Photon transfer curvature from charge-repulsion feedback

Conventions

A flat is an exposure under uniform, steady illumination. The symbol nᵢ is the number of electrons stored in pixel i, and every pixel starts empty. Angle brackets denote the average over many repeated exposures. Φ is the mean number of electrons that each pixel would collect per unit time if stored charge had no influence, and N = Φt is the corresponding number after time t. Electrons are counted as pure numbers, so variances are pure numbers too; they are labelled electrons² to keep them apart from means.

The pixels form a square array with periodic edges and at least three pixels per side. Stored electrons repel arriving ones. The model puts this into a linear rule for the collection rate of pixel i:

rᵢ = Φ [1 − a nᵢ + (a/4) Σ nⱼ], with j running over the four nearest neighbours of i.

Each stored electron therefore lowers the rate of its own pixel by the fraction a and raises the rate of each of its four neighbours by a/4. Given the present contents, arrivals in different pixels are independent: in a short time dt pixel i gains one electron with probability rᵢ dt, and two arrivals in the array have a probability of order dt². Contents are taken to stay below 1/a and below the full well, so all rates are non-negative and no charge spills over. Dark current is left out.

Problem 1. The mean of a flat

Show that the mean signal of a flat is linear in exposure time. Then find the mean that would result if the repelled electrons were lost instead of passed to the neighbours.

Solution

The mean content changes at the mean rate:

d⟨nᵢ⟩/dt = Φ [1 − a⟨nᵢ⟩ + (a/4) Σ⟨nⱼ⟩].

All pixels start empty and obey the same rule on a periodic array, so all means are equal. The four neighbour terms add up to +a⟨n⟩ and cancel the term −a⟨n⟩. What remains is d⟨n⟩/dt = Φ, hence

⟨nᵢ⟩ = Φt = N.

Define the excess δᵢ = nᵢ − N. The same cancellation turns the rule into

rᵢ = Φ [1 − a δᵢ + (a/4) Σ δⱼ].

So a is also the fractional loss of rate per excess electron. A uniform charge level has no effect on the rates; differences between pixels do.

If the repelled electrons were lost, the neighbour terms would be absent and the mean M would obey dM/dN = 1 − aM. With M = 0 at N = 0 the solution is

M = [1 − exp(−aN)]/a = N − aN²/2 + …

The mean would then bend. Its linearity in the present model comes from the neighbours gaining what the pixel loses.

Problem 2. One pixel between quiet neighbours

Hold the four neighbours of a pixel at the mean, δⱼ = 0, and find the variance V₁ of the pixel's content.

Solution

The rate is now r = Φ(1 − aδ), and its mean is Φ. An arrival changes n² by (n + 1)² − n² = 2n + 1, so

d⟨n²⟩/dt = ⟨r(2n + 1)⟩.

The variance is V₁ = ⟨n²⟩ − N², and N² grows at the rate 2NΦ. Since ⟨r⟩ = Φ, subtraction gives

dV₁/dt = 2⟨r(n − N)⟩ + ⟨r⟩ = 2⟨rδ⟩ + Φ.

Insert r = Φ(1 − aδ) and use ⟨δ⟩ = 0 and ⟨δ²⟩ = V₁. Then ⟨rδ⟩ = −aΦV₁. Dividing by Φ changes the variable from t to N:

dV₁/dN = 1 − 2aV₁.

The first term is the shot noise of fresh arrivals. The second is the feedback: an excess slows its own growth and a deficit speeds it up. The factor 2 appears because the variance is quadratic in the excess. With V₁ = 0 at N = 0,

V₁ = [1 − exp(−2aN)]/(2a) = N − aN² + (2/3)a²N³ − …

For large aN this variance levels off at 1/(2a). The result rests on the premise that the neighbours do not fluctuate. The next two problems remove that premise.

Problem 3. Two pixels that share their charge

Let two pixels be each other's sole neighbour, so that each electron stored in one raises the rate of the other by the full fraction a. Find the variance V₂ of one pixel and compare it with V₁.

Solution

Let D = n₁ − n₂. The rates are

r₁ = Φ(1 − aD) and r₂ = Φ(1 + aD).

If 1/a is an integer, the rate that would increase |D| vanishes at |D| = 1/a. Then D cannot leave the range in which both rates are non-negative.

An arrival in pixel 1 changes D² by 2D + 1, and one in pixel 2 changes it by −2D + 1. Therefore

d⟨D²⟩/dN = ⟨(1 − aD)(1 + 2D) + (1 + aD)(1 − 2D)⟩ = 2 − 4a⟨D²⟩,

⟨D²⟩ = [1 − exp(−4aN)]/(2a).

By symmetry ⟨D⟩ = 0, so this is the variance of D. The total T = n₁ + n₂ grows at the constant rate r₁ + r₂ = 2Φ. It is a Poisson variable with variance 2N, untouched by the feedback.

Let C₂ be the covariance of the two contents. Then var T = 2V₂ + 2C₂ and var D = 2V₂ − 2C₂. Adding the two equations gives

V₂ = (var T + var D)/4 = N/2 + [1 − exp(−4aN)]/(8a) = N − aN² + (4/3)a²N³ − …

Subtracting them gives

C₂ = N/2 − [1 − exp(−4aN)]/(8a) = aN² − (4/3)a²N³ + …

The term −aN² is the same as in Problem 2. The next term is not, and for large aN the difference becomes one of kind: V₁ levels off, while V₂ grows as N/2. Feedback suppresses the difference between the pixels but cannot suppress the noise of their sum. The single exponential of Problem 2 thus belongs to quiet neighbours, not to neighbours that exchange charge.

Problem 4. The full array

Find the variance V of a pixel and its covariance C(m,n) with the pixel m columns and n rows away, in a very large array whose pixels all fluctuate.

Solution

Collect the feedback in a matrix A with Aᵢᵢ = a, with Aᵢⱼ = −a/4 for nearest neighbours, and with zeros elsewhere. Then rᵢ = Φ(1 − Σ Aᵢₖ δₖ), summed over k. The steps of Problem 2, applied to the product δᵢδⱼ, give for the covariance matrix C

dC/dN = 1 − AC − CA,

where 1 is the unit matrix. It has no off-diagonal source, because one arrival changes one pixel.

All pixels are equivalent, so cosine waves over the array separate the equations. Let p and q be the phase advances per column and per row, and let S(p,q) be the sum of C(m,n) cos(pm + qn) over all m and n. For such a wave A acts as the number aγ with

γ = 1 − (cos p + cos q)/2.

This number lies between 0 and 2. Each wave obeys its own equation:

dS/dN = 1 − 2aγS, so S = ∫₀ᴺ exp(−2aγs) ds.

For γ > 0 this equals [1 − exp(−2aγN)]/(2aγ), which is the form of Problem 2 with aγ in place of a. For p = q = 0 it equals N.

The covariance C(m,n) is the average of S cos(pm + qn) over p and q. As the array grows at fixed N, this average becomes an integral over −π to π in both variables. The exponential splits into a product:

exp(−2aγs) = exp(−2as) · exp(as cos p) · exp(as cos q).

The average of exp(x cos p) cos(mp) over p is the modified Bessel function Iₘ(x). Hence

C(m,n) = ∫₀ᴺ exp(−2as) Iₘ(as) Iₙ(as) ds,

V = C(0,0) = ∫₀ᴺ exp(−2as) I₀(as)² ds.

Two inequalities follow for aN > 0. The series of I₀ starts with 1 and has positive terms, so V > V₁. And γ is positive except at p = q = 0, so V < N. Fluctuating neighbours restore part of the variance that feedback removes, but not all of it.

Problem 5. Low signal and the missing variance

Expand V for small aN, bound the error of the quadratic form, and show where the missing variance has gone.

Solution

For y ≥ 0 the exponential satisfies 1 − y ≤ exp(−y) ≤ 1 − y + y²/2. Set y = 2aγs and average over p and q. The cosines average to zero and their squares to 1/2, so the average of γ is 1 and that of γ² is 1 + (1/4)(1/2 + 1/2) = 5/4. Integration over s from 0 to N gives

N − aN² ≤ V ≤ N − aN² + (5/6)a²N³.

The quadratic form V ≈ N − aN² is therefore too low by at most (5/6)a²N³. The upper bound is also the expansion of V to third order in N.

The variance V of the full array is compared in the figure with V₁ for quiet neighbours, V₂ for two pixels that share their charge, and the quadratic form, each divided by N and plotted against aN. All four curves leave the Poisson value with the same slope, set by the common term −aN². As aN grows the quadratic form falls below the others, and the full array runs between quiet neighbours and the pair, closer to quiet neighbours.

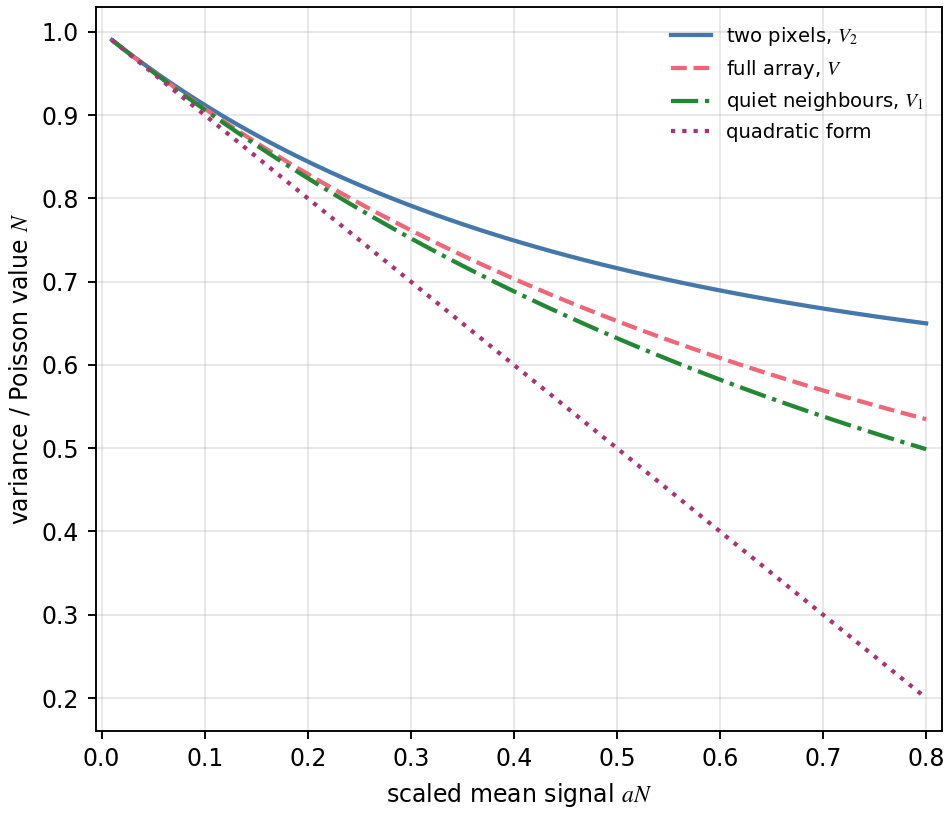

For the covariances use I₀(x) = 1 + x²/4 + …, I₁(x) = x/2 + … and I₂(x) = x²/8 + …:

C(1,0) = aN²/4 − a²N³/3 + …
C(1,1) = a²N³/12 + …
C(2,0) = a²N³/24 + …

The sum of C(m,n) over all pixels is S at p = q = 0, which is N. The expansion respects this at each order shown. At order aN² the pixel contributes −1 and its four neighbours 4 · 1/4. At order a²N³ the terms are 5/6 − 4/3 + 4/12 + 4/24 = 0.

The variance missing from a pixel thus reappears as positive covariance with the pixels around it. The noise of the total charge in the array is that of a Poisson variable.

Problem 6. Binned pixels

Add the contents of a block of m × m pixels after readout. Find the variance Bₘ of the sum to order aN², and give the full result for m = 2.

Solution

Bₘ is the sum of the covariances over all ordered pairs of pixels in the block. There are m² pairs of a pixel with itself. The block contains 2m(m − 1) nearest-neighbour bonds, and each bond counts twice. To order aN²,

Bₘ = m²(N − aN²) + 4m(m − 1) · aN²/4 = m²N − m aN².

Relative to the Poisson value m²N the loss is aN/m. Feedback inside the block moves charge without changing the sum; what counts is the exchange across the 4m outer edges.

For m = 2 the ordered pairs are 4 of a pixel with itself, 8 of nearest neighbours and 4 of diagonal neighbours. The integrands of Problem 4 combine into a square:

B₂ = 4 ∫₀ᴺ exp(−2as) [I₀(as) + I₁(as)]² ds.

Problem 7. Gain and feedback from two light levels

The camera converts electrons to digital numbers (DN) with gain K in DN per electron. Read noise ρ, in electrons rms, is independent of the charge and between frames. Digitisation steps are left out. Show how K and a follow from flats at two light levels, and find the leading bias of the method.

Solution

Take two flats F and F′ of equal exposure. Fixed offsets cancel in their difference. Both frames have the same mean signal and independent noise, so

⟨(F − F′)²⟩/2 = K²(V + ρ²).

Averaging the left side over pixels leaves this expectation unchanged, even though the pixels are correlated. Subtract K²ρ², measured in the same way on frames without light or charge. With the offset-corrected mean X = KN, the shot variance in DN² is

Y = K²V = KX − aX² + (5/6)(a²/K)X³ − …

This is the photon transfer curve. Its initial slope is K, and its quadratic coefficient is −a whatever the gain. The ratio Q = Y/X is, to first order, a straight line:

Q = K − aX + (5/6)(a²/K)X² − …

A line through the points (X₁, Q₁) and (X₂, Q₂) gives the estimates

a′ = (Q₁ − Q₂)/(X₂ − X₁),
K′ = (Q₁X₂ − Q₂X₁)/(X₂ − X₁).

Insert the quadratic term of Q. A parabola cX² adds c(X₁ + X₂) to the slope of the line and −cX₁X₂ to its intercept. With c = (5/6)(a²/K) and X = KN,

a′ = a [1 − (5/6)a(N₁ + N₂)],
K′ = K [1 − (5/6)a²N₁N₂].

The feedback estimate is biased at first order in aN, the gain at second order. Using one level and setting K equal to Q biases the gain at first order, by the fraction −aN.

Problem 8. A back-illuminated scientific CMOS sensor

A back-illuminated scientific CMOS sensor has a full well of 30000 electrons. Flats are taken at mean signals of 6000 and 24000 electrons. Model it with an assumed feedback a = 2 × 10⁻⁶ per electron, an assumed gain K = 0.5 DN per electron and an assumed read noise ρ = 1.5 electrons rms. Find the variance at the higher level, the neighbour covariance, the effect of 2 × 2 binning, and the error in the full well when curvature is ignored.

Solution

Check the premises first. At full well the product of a and the content is 0.0600, below 1, so the rates stay non-negative. At the higher level the full well lies 40 standard deviations above the mean, in line with the premise of no overflow.

Variance. With aN = 0.0480 the formulas give, in electrons²:

Poisson value N: 24000
Quadratic form N − aN²: 22848.0
Quiet neighbours, V₁: 22884.0
Full array, V: 22892.6

The variance of the full array is 4.61 percent below the Poisson value. The shot noise is 151.3 electrons rms instead of 154.9. With read noise included, half the mean squared difference of two flats is 5723.7 DN².

Neighbours. The covariance with one nearest neighbour is C(1,0) = 270.3 electrons², a correlation coefficient of 0.0118. The four nearest neighbours together hold 97.6 percent of the missing variance. By the sum rule of Problem 5 the rest lies with pixels farther away.

Binning. For a 2 × 2 block the variance is 2.34 percent below its Poisson value. The first-order rule aN/2 predicts 2.40 percent.

Full well. Suppose the gain is taken from the higher level alone as Q = Y/X. The result is 0.4769 DN per electron, below the assumed gain. The saturation signal in DN, KW for full well W, is then divided by too small a gain. The reported full well is 31451 electrons, too high by 4.84 percent.

Now apply the two-level method of Problem 7 to the variances of the full array. It returns K′ = 0.49977 DN per electron and a′ = 1.90 × 10⁻⁶ per electron. The gain is low by 0.046 percent and the feedback by 4.8 percent. The full well computed with K′ is 30014 electrons. In this model two light levels remove most of the error in the full well, while the mean signal stays proportional to exposure and gives no sign of the feedback.